\section{Locally D-optimal design for a saturating polishing law}

\subsection{The rate law}

Let $p$ be the pressure applied to the wafer, $V$ the sliding speed of the pad relative to the wafer, and $x=pV$. The removal rate RR, written $r(x)$, is the thickness removed per unit time and is counted positive. Its form follows from four kinetic premises.

\begin{itemize}
\item[(K1)] The pressure and the speed are uniform over the wafer and constant during a run. The temperature and the slurry composition are the same in all runs, and the coefficients $k$, $\kappa$ and $L$ introduced below are positive constants.
\item[(K2)] Each surface site is either bare or covered by a reacted layer. A chemical step converts bare sites into covered ones at the rate $k$ per bare site.
\item[(K3)] A mechanical step strips covered sites at the rate $\kappa x$ per covered site. Each such event removes a thickness $L$ of the film at that site and leaves the site bare. Bare sites lose no material.
\item[(K4)] The rate is measured in the steady state.
\end{itemize}

By (K2) and (K3), the covered fraction $\theta$ of the surface obeys
\begin{equation}
\frac{d\theta}{dt}=k(1-\theta)-\kappa x\,\theta .
\label{eq:dopt-balance}
\end{equation}
This linear equation relaxes at the rate $k+\kappa x$ to the steady value $\theta=k/(k+\kappa x)$. The mean thickness removed per unit time is $L\kappa x\theta$, so that by (K4)
\begin{equation}
r(x)=\frac{R_{\max}\,x}{H+x},\qquad R_{\max}=Lk,\qquad H=\frac{k}{\kappa}.
\label{eq:dopt-law}
\end{equation}
As $x\to\infty$ the rate tends to $R_{\max}$, which is set by the chemical step. As $x\to0$ the ratio $r/x$ tends to
\begin{equation}
K=\frac{R_{\max}}{H}=L\kappa ,
\label{eq:dopt-preston}
\end{equation}
the coefficient of Preston's law $r=KpV$, which is set by the mechanical step. At $x=H$ the two steps have equal rates per site and $r=R_{\max}/2$. The design problem is to choose the values of $x$ at which to polish so as to determine $R_{\max}$ and $H$ together.

\subsection{Information matrix and design criterion}

Three statistical premises define the experiment.

\begin{itemize}
\item[(S1)] There are $N$ runs. Their settings $x_i$ are chosen in advance, carry no error, and may lie anywhere in $0\le x\le X$, where $X$ is finite and positive. Settings may be repeated.
\item[(S2)] Run $i$ gives the reading $y_i=r(x_i)+\varepsilon_i$. The errors $\varepsilon_i$ are independent and Gaussian, with zero mean and a common variance $\sigma^2$ that depends neither on the setting nor on the parameters.
\item[(S3)] The design is local: derivatives of $r$ are evaluated at one pair of positive values $(R_{\max},H)$, taken to be the true one, and variances of estimates are those of the model linearised about that pair.
\end{itemize}

We use the parameters $a=\ln R_{\max}$ and $b=\ln H$, each logarithm taken of the value in a fixed unit, and collect them in the column $\beta=(a,b)^{T}$. To first order, a change of $a$ or $b$ is a relative change of $R_{\max}$ or $H$. We also replace the setting by
\begin{equation}
u=\frac{x}{H+x},\qquad x=\frac{Hu}{1-u},\qquad U=\frac{X}{H+X}.
\label{eq:dopt-u}
\end{equation}
The variable $u=1-\theta$ is the bare fraction of the surface, and $r=R_{\max}u$. Since $du/dx=H/(H+x)^2>0$, the interval $0\le x\le X$ is mapped one to one onto $0\le u\le U$, with $0<U<1$.

Differentiation of Eq.~\eqref{eq:dopt-law} gives
\begin{equation}
\frac{\partial r}{\partial a}=R_{\max}u,\qquad
\frac{\partial r}{\partial b}=-\frac{R_{\max}Hx}{(H+x)^2}=-R_{\max}u(1-u).
\label{eq:dopt-derivs}
\end{equation}
The gradient of the rate with respect to $\beta$ is therefore $R_{\max}f(u)$, where
\begin{equation}
f(u)=\begin{pmatrix}u\\-u(1-u)\end{pmatrix}.
\label{eq:dopt-f}
\end{equation}

By (S2), the log-likelihood is $-\sum_i[y_i-r(x_i)]^2/(2\sigma^2)$ plus a term independent of $\beta$. Its gradient at the true parameters is $S=\sigma^{-2}R_{\max}\sum_i\varepsilon_i f(u_i)$. The Fisher information matrix $F$ is the covariance matrix of $S$. The expectation of $\varepsilon_i\varepsilon_j$ is $\sigma^2$ for $i=j$ and zero otherwise, so the cross terms drop out and $F=\sigma^{-2}R_{\max}^2\sum_i f(u_i)f(u_i)^{T}$. If a fraction $w_j$ of the runs is made at each distinct setting $u_j$, this becomes
\begin{equation}
F=\frac{NR_{\max}^2}{\sigma^2}\,M,\qquad
M=\sum_j w_j\,f(u_j)f(u_j)^{T},\qquad \sum_j w_j=1 .
\label{eq:dopt-info}
\end{equation}
A \emph{design} is a finite set of points $u_j$ in $[0,U]$ with positive weights $w_j$ of unit sum. We allow real weights, so that the class of designs contains every allocation of $N$ runs. The matrix $M$ is symmetric and positive semidefinite, because $v^{T}Mv=\sum_j w_j[v^{T}f(u_j)]^2$ for any real column $v$.

In the linearised model, a parameter change $\delta\beta$ leaves the residuals $\varepsilon_i-R_{\max}f(u_i)^{T}\delta\beta$. Setting the gradient of their sum of squares to zero gives $F\,\delta\beta=S$. For nonsingular $F$, the error of the least-squares estimate is thus Gaussian with zero mean and covariance
\begin{equation}
C=F^{-1}FF^{-1}=F^{-1}.
\label{eq:dopt-cov}
\end{equation}
The two components of $F^{1/2}\delta\beta$ are then independent standard Gaussian variables. Hence the ellipse $\delta\beta^{T}F\,\delta\beta\le c^2$ contains the error with probability $1-\exp(-c^2/2)$, whatever the design. Its semi-axes are $c$ divided by the square roots of the eigenvalues of $F$, and its area is
\begin{equation}
A=\frac{\pi c^2}{\sqrt{\det F}}
 =\frac{\pi c^2\sigma^2}{NR_{\max}^2\sqrt{\det M}} .
\label{eq:dopt-area}
\end{equation}
A design is \emph{locally D-optimal} if it maximises $\det M$, that is, if it minimises this area at fixed $N$ and fixed probability.

The choice of logarithmic parameters does not affect the optimum. For another pair of parameters, let $J$ be the nonsingular Jacobian matrix of $\beta$ with respect to that pair. By the chain rule $F$ becomes $J^{T}FJ$, and its determinant is multiplied by $(\det J)^2$, which does not depend on the design. The pairs $(a,b)$, $(R_{\max},H)$ and $(R_{\max},K)$ therefore have the same optimal design.

\subsection{The best design with two points}

A design with a single point has a matrix $M$ of rank at most one and a vanishing determinant. A point at $u=0$ contributes nothing to $M$, since $f(0)=0$. A nonsingular design thus needs at least two distinct positive settings, and we first take two, $0<u_1<u_2\le U$.

Let $B$ be the matrix with columns $f(u_1)$ and $f(u_2)$. Then $M=B\,\mathrm{diag}(w_1,w_2)\,B^{T}$, and
\begin{equation}
\det B=-u_1u_2(1-u_2)+u_1u_2(1-u_1)=u_1u_2(u_2-u_1).
\label{eq:dopt-detB}
\end{equation}
The product rule for determinants gives
\begin{equation}
\det M=w_1w_2\,\bigl[u_1u_2(u_2-u_1)\bigr]^2 .
\label{eq:dopt-det2}
\end{equation}
The weights and the points appear in separate factors, which can be maximised separately. With $w_2=1-w_1$, the first factor is
\begin{equation}
w_1w_2=\frac14-\Bigl(w_1-\frac12\Bigr)^2 ,
\label{eq:dopt-weights}
\end{equation}
and it is largest for equal weights.

In the second factor $\det B$ is positive, so it suffices to maximise $\det B$ itself. At fixed $u_1$, its derivative with respect to $u_2$ is $u_1(2u_2-u_1)>0$. The upper point therefore lies at the end of the interval, $u_2=U$. What remains is
\begin{equation}
\det B=U\,u_1(U-u_1)=U\Bigl[\frac{U^2}{4}-\Bigl(u_1-\frac U2\Bigr)^2\Bigr],
\label{eq:dopt-square}
\end{equation}
which is largest at $u_1=U/2$, where it equals $U^3/4$. Writing $M_*$ for the matrix of the resulting design, we have
\begin{equation}
u_1=\frac U2,\qquad u_2=U,\qquad w_1=w_2=\frac12,\qquad
\det M_*=\frac{U^6}{64}.
\label{eq:dopt-ustar}
\end{equation}

By Eq.~\eqref{eq:dopt-u}, the lower setting is $x_1=HU/(2-U)$. Inserting $U=X/(H+X)$ and multiplying numerator and denominator by $H+X$ gives
\begin{equation}
\boxed{\;x_1=\frac{HX}{2H+X},\qquad x_2=X,\qquad w_1=w_2=\frac12\;}
\label{eq:dopt-result}
\end{equation}
The settings depend on $H$ and $X$ and are independent of $R_{\max}$, $\sigma$ and $N$. Since $r=R_{\max}u$, the lower setting is the one at which the rate is half the highest accessible rate, $r(x_1)=r(X)/2$. The reciprocal form
\begin{equation}
\frac1{x_1}=\frac1H+\frac2X
\label{eq:dopt-recip}
\end{equation}
shows that $x_1$ is smaller than both $H$ and $X/2$. It tends to $H$ as $X\to\infty$, and $x_1/X$ tends to $1/2$ as $X/H\to0$.

\subsection{Optimality among all designs}

To compare Eq.~\eqref{eq:dopt-result} with designs having any number of points, define the function
\begin{equation}
d(u)=f(u)^{T}M_*^{-1}f(u)
\label{eq:dopt-ddef}
\end{equation}
and the scaled variable $s=u/U$, with $0\le s\le1$. The vector $f(u)$ can be expanded in its values at the two design points:
\begin{equation}
f(u)=\ell_1(s)\,f(U/2)+\ell_2(s)\,f(U),\qquad
\ell_1=4s(1-s),\qquad \ell_2=s(2s-1).
\label{eq:dopt-interp}
\end{equation}
Indeed, each component on either side is a polynomial in $s$ of degree at most two, and the two sides agree at the three values $s=0$, $1/2$ and $1$. They are therefore identical.

With $B$ now evaluated at the points of Eq.~\eqref{eq:dopt-ustar} and $\ell=(\ell_1,\ell_2)^{T}$, we have $f=B\ell$ and $M_*=BB^{T}/2$. The inverse is $M_*^{-1}=2(B^{T})^{-1}B^{-1}$, so $B$ cancels from Eq.~\eqref{eq:dopt-ddef}:
\begin{equation}
d=2\bigl(\ell_1^2+\ell_2^2\bigr)=2s^2\bigl(20s^2-36s+17\bigr).
\label{eq:dopt-d}
\end{equation}
Subtracting this from $2$ and factorising gives
\begin{equation}
2-d=2\bigl(1-17s^2+36s^3-20s^4\bigr)=2(1-s)(2s-1)^2(1+5s).
\label{eq:dopt-factor}
\end{equation}
Each factor on the right is non-negative for $0\le s\le1$. Hence $d\le2$ over the whole accessible range, with equality at $s=1/2$ and $s=1$ and at no other point.

Now take an arbitrary design, with points $u_j$, weights $w_j$ and matrix $M$. The linearity and the cyclic property of the trace give
\begin{equation}
\mathrm{tr}\bigl(M_*^{-1}M\bigr)=\sum_j w_j\,d(u_j)\le2 .
\label{eq:dopt-trace}
\end{equation}
Because $M_*$ is positive definite, the matrix $M_*^{-1/2}MM_*^{-1/2}$ exists and is symmetric and positive semidefinite. Its eigenvalues $\mu_1$ and $\mu_2$ are non-negative, their sum is the trace in Eq.~\eqref{eq:dopt-trace}, and their product is $\det M/\det M_*$. The inequality between the geometric and arithmetic means then yields
\begin{equation}
\frac{\det M}{\det M_*}=\mu_1\mu_2
\le\Bigl(\frac{\mu_1+\mu_2}{2}\Bigr)^2\le1 .
\label{eq:dopt-bound}
\end{equation}
No design has a larger determinant than $M_*$.

Equality in Eq.~\eqref{eq:dopt-bound} requires equality in Eq.~\eqref{eq:dopt-trace}, so every point of the design must satisfy $d(u_j)=2$. By Eq.~\eqref{eq:dopt-factor} the points are then $U/2$ and $U$, and by Eq.~\eqref{eq:dopt-weights} their weights must be equal. Under premises (K1)--(K4) and (S1)--(S3), Eq.~\eqref{eq:dopt-result} is therefore the unique locally D-optimal design. For even $N$ it is realised by $N/2$ runs at each setting.

The \emph{efficiency} of any other design is defined as
\begin{equation}
E=\sqrt{\frac{\det M}{\det M_*}}=\frac{8\sqrt{\det M}}{U^3}\le1 .
\label{eq:dopt-eff}
\end{equation}
By Eq.~\eqref{eq:dopt-area}, a design of efficiency $E$ needs $1/E$ times as many runs as the optimum to reach the same ellipse area. For odd $N\ge3$, placing $(N+1)/2$ runs at one of the two optimal settings and $(N-1)/2$ at the other gives $w_1w_2=(1-N^{-2})/4$, and hence $E=\sqrt{1-N^{-2}}$.

The function $d$ also measures the precision of the fitted curve. By Eqs.~\eqref{eq:dopt-info} and \eqref{eq:dopt-cov}, the variance of the fitted rate at $u$ is $R_{\max}^2f^{T}Cf=(\sigma^2/N)f^{T}M^{-1}f$. For the optimal design this equals $\sigma^2d/N$ and does not exceed $2\sigma^2/N$ on the accessible range. For any nonsingular design, the weighted mean of $f^{T}M^{-1}f$ over its own points is $\mathrm{tr}(M^{-1}M)=2$, so its maximum is at least $2$. The optimal design thus also minimises the largest variance of the fitted rate on $0\le x\le X$.

\subsection{Estimates and their precision}

Let $N$ be even, and let $\bar y_1$ and $\bar y_2$ be the mean readings at $x_1$ and $x_2$. The sum of squared residuals is the scatter of the readings about these means, which does not involve the parameters, plus $(N/2)\sum_j[\bar y_j-r(x_j)]^2$. It is least when the curve passes through both means. Equation~\eqref{eq:dopt-law} turns this condition into the two equations $1/\bar y_j=1/R_{\max}+(H/R_{\max})/x_j$, which are linear in $1/R_{\max}$ and $H/R_{\max}$. Their solution is
\begin{equation}
\hat R_{\max}=\frac{\bar y_1\bar y_2(x_2-x_1)}{\bar y_1x_2-\bar y_2x_1},\qquad
\hat H=\frac{x_1x_2(\bar y_2-\bar y_1)}{\bar y_1x_2-\bar y_2x_1}.
\label{eq:dopt-estimates}
\end{equation}
Both estimates are positive provided that $0<\bar y_1<\bar y_2$ and $\bar y_1/x_1>\bar y_2/x_2$.

The errors $e_1$ and $e_2$ of the two means are independent, each with variance $2\sigma^2/N$. Write $r_X=r(X)=R_{\max}U$. By Eq.~\eqref{eq:dopt-derivs}, the linearised conditions at $u=U/2$ and $u=U$ are
\begin{equation}
\frac{2e_1}{r_X}=\delta a-\Bigl(1-\frac U2\Bigr)\delta b,\qquad
\frac{e_2}{r_X}=\delta a-(1-U)\,\delta b .
\label{eq:dopt-linear}
\end{equation}
Subtracting the first from the second gives $\delta b$, and substituting back gives $\delta a$:
\begin{equation}
\delta b=\frac{2e_2-4e_1}{Ur_X},\qquad
\delta a=\frac{(2-U)e_2-4(1-U)e_1}{Ur_X}.
\label{eq:dopt-errors}
\end{equation}
Taking the expectations of the squares and of the product, we obtain
\begin{equation}
C=\frac{\eta^2}{U^2}
\begin{pmatrix}20-36U+17U^2&20-18U\\ 20-18U&20\end{pmatrix},\qquad
\eta=\frac{\sigma}{r_X}\sqrt{\frac2N}.
\label{eq:dopt-C}
\end{equation}
Here $\eta$ is the relative standard deviation of the mean reading at $X$. By Eq.~\eqref{eq:dopt-preston}, the error of $\ln K$ is $\delta a-\delta b=(4e_1-e_2)/r_X$, whose variance is $17\eta^2$. The relative standard deviations of $R_{\max}$, $H$ and $K$ are therefore
\begin{equation}
s_R=\frac{\eta}{U}\sqrt{20-36U+17U^2},\qquad
s_H=\frac{\sqrt{20}\,\eta}{U},\qquad
s_K=\sqrt{17}\,\eta ,
\label{eq:dopt-sd}
\end{equation}
and the correlation coefficient of the estimates of $a$ and $b$ is
\begin{equation}
\rho=\frac{20-18U}{\sqrt{20\,(20-36U+17U^2)}} .
\label{eq:dopt-rho}
\end{equation}

These formulas give the cost of a low pressure ceiling. At fixed $R_{\max}$, $H$, $\sigma$ and $N$, the quantity $\eta$ is proportional to $1/U$. Thus $s_K$ is proportional to $U^{-1}$, $s_H$ to $U^{-2}$, and the ellipse area to $U^{-3}$. Since $s_H$ is also proportional to $N^{-1/2}$, the number of runs needed for a prescribed $s_H$ is proportional to $U^{-4}$. As $U\to0$, both $\rho$ and $s_R/s_H$ tend to one, while $s_K/s_H=U\sqrt{17/20}$ tends to zero. In this limit the leading errors of $\ln R_{\max}$ and $\ln H$ cancel in their difference $\ln K$.

\subsection{A design based on a guessed value of $H$}

Suppose that Eq.~\eqref{eq:dopt-result} is evaluated with a positive guess $H_0$ in place of the true $H$. Half of the runs are then made at $X$ and half at $x_0=H_0X/(2H_0+X)$. With $u$ still defined by the true $H$, the lower point lies at the fraction
\begin{equation}
s_0=\frac{x_0(H+X)}{X(H+x_0)}
=\frac{H_0(H+X)}{H_0(H+X)+H(H_0+X)}
\label{eq:dopt-s0}
\end{equation}
of $U$. Equation~\eqref{eq:dopt-det2} gives $\det M=U^6s_0^2(1-s_0)^2/4$, and Eq.~\eqref{eq:dopt-eff} then gives $E=4s_0(1-s_0)$. Writing $s_0=q/(1+q)$, we find
\begin{equation}
E=\frac{4q}{(1+q)^2},\qquad q=\frac{H_0(H+X)}{H(H_0+X)} .
\label{eq:dopt-guess}
\end{equation}
The ratio $q$ increases with $H_0$, equals one at $H_0=H$, and tends to $1+X/H$ as $H_0\to\infty$. Since $dE/dq=4(1-q)/(1+q)^3$ is negative for $q>1$, any overestimate of $H$ leaves
\begin{equation}
E>E_\infty=1-\Bigl(\frac{X}{2H+X}\Bigr)^2 .
\label{eq:dopt-floor}
\end{equation}
The bound $E_\infty$ is the efficiency of the limiting design with equal weights at $X/2$ and $X$, whose settings require no knowledge of $H$. It tends to one as $X/H\to0$.

\subsection{Numerical illustration: cobalt polishing at low pressure}

Consider a model of cobalt film polishing in which the pressure may not exceed $p_{\max}$ = 10~kPa, the speed is fixed at $V$ = 1.5~m\,s$^{-1}$, and $N$ = 12 runs are available. We assume that (K1)--(K4) and (S1)--(S3) hold, with the assumed parameters $R_{\max}$ = 5~nm\,s$^{-1}$, $H$ = 20~kPa\,m\,s$^{-1}$ and $\sigma$ = 0.05~nm\,s$^{-1}$. All the following numbers are results of this model, not measured properties of cobalt or of a slurry.

The pressure ceiling gives $X=p_{\max}V$ = 15~kPa\,m\,s$^{-1}$, which is below $H$, and $U$ = 0.429. The highest accessible rate is thus less than half of $R_{\max}$. The Preston coefficient of the model is $K$ = 0.250~nm\,kPa$^{-1}$\,m$^{-1}$. Equations~\eqref{eq:dopt-result} and \eqref{eq:dopt-law} give the following plan.

\begin{center}
\begin{tabular}{lcc}
\hline
 & lower setting & upper setting\\
\hline
number of runs & 6 & 6 \\
$x$ (kPa\,m\,s$^{-1}$) & 5.45 & 15 \\
$p=x/V$ (kPa) & 3.64 & 10 \\
$r(x)$ (nm\,s$^{-1}$) & 1.07 & 2.14 \\
\hline
\end{tabular}
\end{center}

The mean reading at the upper setting has the relative standard deviation $\eta$ = 0.953\,\%. Equation~\eqref{eq:dopt-sd} then gives $s_R$ = 6.17\,\%, $s_H$ = 9.94\,\% and $s_K$ = 3.93\,\%, and Eq.~\eqref{eq:dopt-rho} gives $\rho$ = 0.990. The Preston coefficient is the best determined of the three quantities, and $H$ the least well determined. The standard deviation of the fitted rate is at most $\sigma\sqrt{2/N}$ = 0.0204~nm\,s$^{-1}$ over the accessible range.

For comparison, spread the same runs equally over the six settings $x=jX/6$, $j=1,\dots,6$. Equations~\eqref{eq:dopt-info} and \eqref{eq:dopt-eff} give this plan the efficiency $E$ = 0.743, so it needs 1.35 times as many runs to reach the same ellipse area. By Eq.~\eqref{eq:dopt-guess}, the two-point plan has $E$ = 0.969 when it is built on the guess $H_0=H/2$, and $E$ = 0.986 when it is built on $H_0=2H$. The plan with half of the runs at $p_{\max}/2$ and half at $p_{\max}$ has $E_\infty$ = 0.926. All three of these two-point plans are more efficient than the six-level plan.

The variance of the fitted rate under the optimal design touches the bound $2\sigma^2/N$ at its two settings, $x_1$ and $X$, and stays below it elsewhere, whereas that of the six-level plan rises to 3.69\,$\sigma^2/N$ at $X$. The figure shows this variance in units of $\sigma^2/N$, that is $f^{T}M^{-1}f$, against the setting $x$ for both plans, with $H$ = 20~kPa\,m\,s$^{-1}$ and $X$ = 15~kPa\,m\,s$^{-1}$.

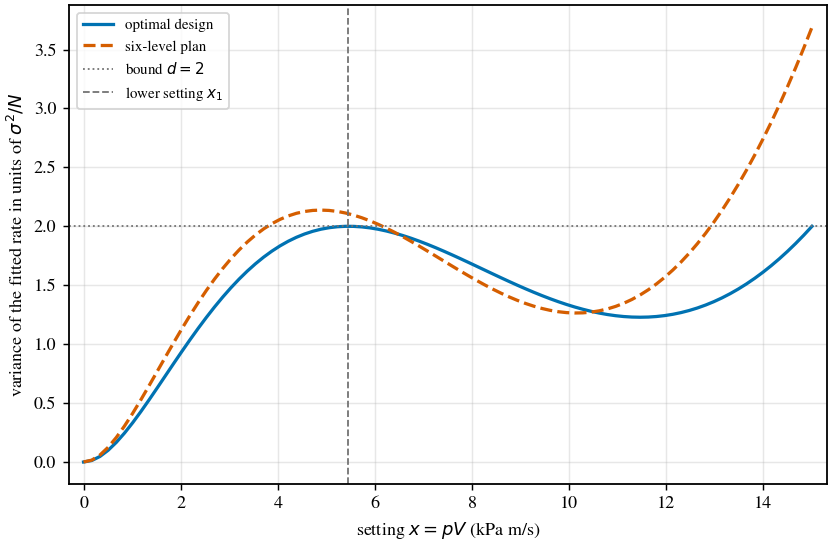

If the pressure ceiling is halved at the same speed, $U$ falls to 0.273 and the optimal lower pressure moves to 2.11~kPa. With the same number of runs, $s_H$ rises to 24.5\,\%. Recovering the former precision in $H$ then takes 6.10 times as many runs.